# Gauge dependence of ZORA energies

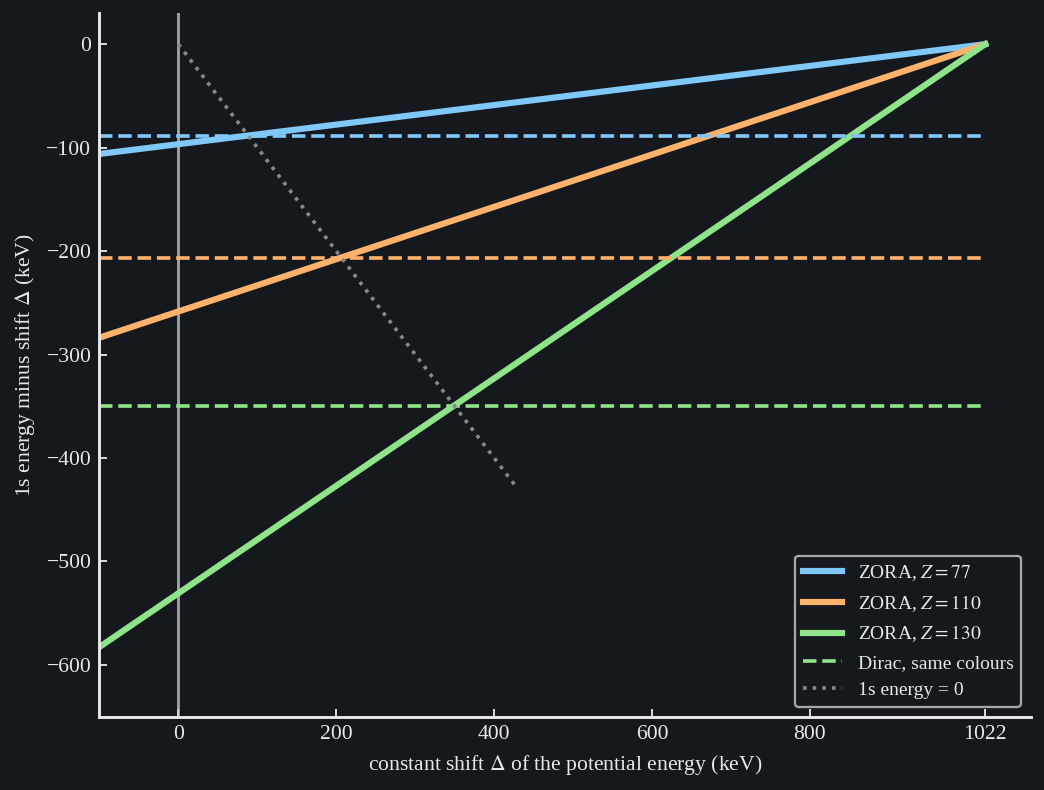

Adding a constant $\Delta$ to an electron's potential energy should raise every level by exactly $\Delta$. The figure tests this for the 1s level of one-electron ions with point nuclei. Since $\Delta$ has been subtracted on the vertical axis, a correct theory gives a horizontal line, as the Dirac equation does (dashed). The zeroth-order regular approximation (ZORA), used here without energy scaling, gives sloping lines. The elements with $Z=77$ and $110$ are known; $Z=130$ is a model case.

## The law of the common point

Follow the three solid lines to the right: they all meet at zero, where $\Delta=2mc^2=1022$ keV, twice the electron's rest energy. A straight line is fixed by two points, so the value at $\Delta=0$ determines the rest. If $\varepsilon$ is the ZORA energy with the shift included and $\varepsilon_0$ the energy without it,

$$\varepsilon-\Delta=\varepsilon_0\left(1-\frac{\Delta}{2mc^2}\right).$$

The reason is a change of scale. In ZORA, the shift replaces $2mc^2$ by $2mc^2-\Delta$ in the kinetic energy operator. A point nucleus's Coulomb potential has no length of its own, so the orbital can adjust by swelling uniformly, and its energy relative to $\Delta$ shrinks by the factor in brackets. The common point is the limit of the law, where the orbital would become infinitely wide. A nucleus of finite size introduces a length, and the law is then no longer exact.

The slope of each line is the error per unit of shift. The green line climbs from about $-530$ keV at $\Delta=0$ to zero, so its slope is $530/1022\approx0.52$. Each added keV therefore raises this level by about 1.52 keV. The blue line is much flatter, because its level starts closer to zero.

## Finding the Dirac energy with a ruler

Each solid line crosses the dashed line of its own colour once, and the grey dotted line passes through all three of these crossings. Along the dotted line the 1s energy, shift included, is zero.

This is where ZORA has nothing to neglect. The Dirac equation, written for the large component of the wave function, contains $2mc^2+E-V$ in a denominator, where $E$ is the level energy and $V$ the potential energy, both including the shift. ZORA omits $E$. When $E=0$, the two equations coincide.

The crossing thus turns a ZORA energy into a Dirac energy $E_0$ for the unshifted ion. Setting $\varepsilon=0$ at $\Delta=-E_0$ in the law gives

$$E_0=\frac{\varepsilon_0}{1-\varepsilon_0/(2mc^2)}.$$

For the green line this means dividing $-530$ keV by 1.52; the result can be checked against the height of the green dashed line. The orange pair can be tested in the same way, starting from the point where the solid line meets the vertical line at $\Delta=0$.

**A new case.** For the one-electron ion with $Z=100$, unshifted ZORA gives a 1s energy of $-192$ keV. Lay a ruler from this value on the vertical line at $\Delta=0$ to the common point at the upper right. Where does it cut the dotted line, and what Dirac energy follows?

*Solution.* The cut lies between the blue and orange crossings, at a height of roughly $-160$ keV. The formula refines the reading:

$$E_0=\frac{-192}{1+192/1022}\ \text{keV}\approx-162\ \text{keV}.$$

The exact Dirac expression, $E_0=-mc^2\left(1-\sqrt{1-(Z/137.036)^2}\right)$, gives the same value for $Z=100$. The ruler's slope also predicts the response to a small shift: adding 10 eV to the potential energy would raise the ZORA level by about 11.9 eV.